## Equilibrium product of vacancies and interstitials

In a crystal, a self-interstitial and a vacancy can annihilate, and the reverse process creates them in pairs. The two rates balance at a particular product of the total concentrations, $C_I C_V$, where each total is summed over charge states. The example is a model of silicon at 1000 °C with non-degenerate carriers, isolated defects and rapid charge exchange with the bands.

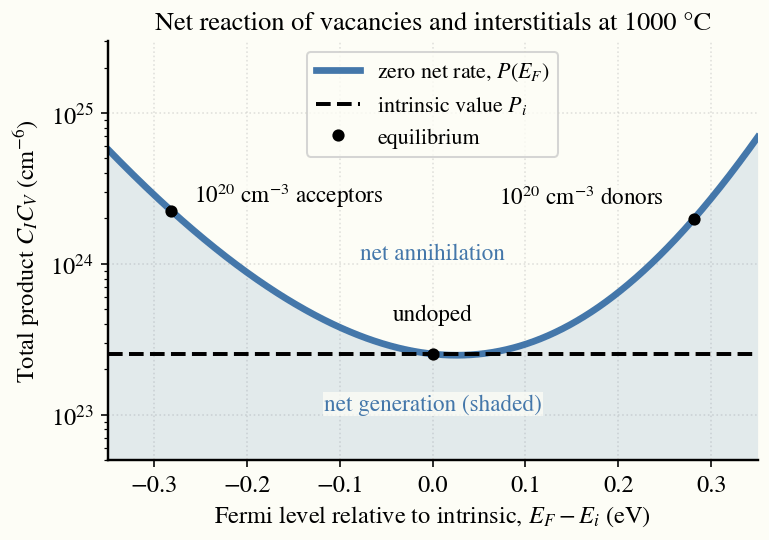

**One balance point.** The undoped point marks the product at which annihilation and generation cancel in intrinsic material. The dashed line extends this value, $P_i$, to all Fermi levels.

**A balance curve.** Doping shifts the Fermi level $E_F$ and thereby the populations of charged defects. The neutral product stays fixed, but the total product required for balance, $P(E_F)$, follows the blue curve. Both heavily doped points lie on it, so both represent equilibrium despite their height above the dashed line.

**A direction of reaction.** Away from the curve, the shading gives the sign of the net reaction. Along the $10^{24}\ \mathrm{cm^{-6}}$ gridline the product is constant, yet the reaction changes direction twice. Wherever this gridline runs through shading, a rate equation containing $P_i$ instead of $P(E_F)$ predicts the wrong sign.

**A measure of charge.** The slope of $\ln P$ against $E_F/kT$ is minus the sum of the mean interstitial and vacancy charges, in units of the elementary charge. From the donor point to the right edge, $P$ rises about 3.5-fold over 0.07 eV. With $kT = 0.11$ eV, the average slope is

$$\frac{\ln 3.5}{0.07/0.11} \approx 2.0,$$

so one average interstitial and one average vacancy together carry about two electron charges. At the curve's minimum, their mean charges cancel.

The heights are illustrative, because the defect levels are uncertain: shifting each by 0.1 eV up or down puts the donor-side ratio $P/P_i$ anywhere from 1.4 to 45.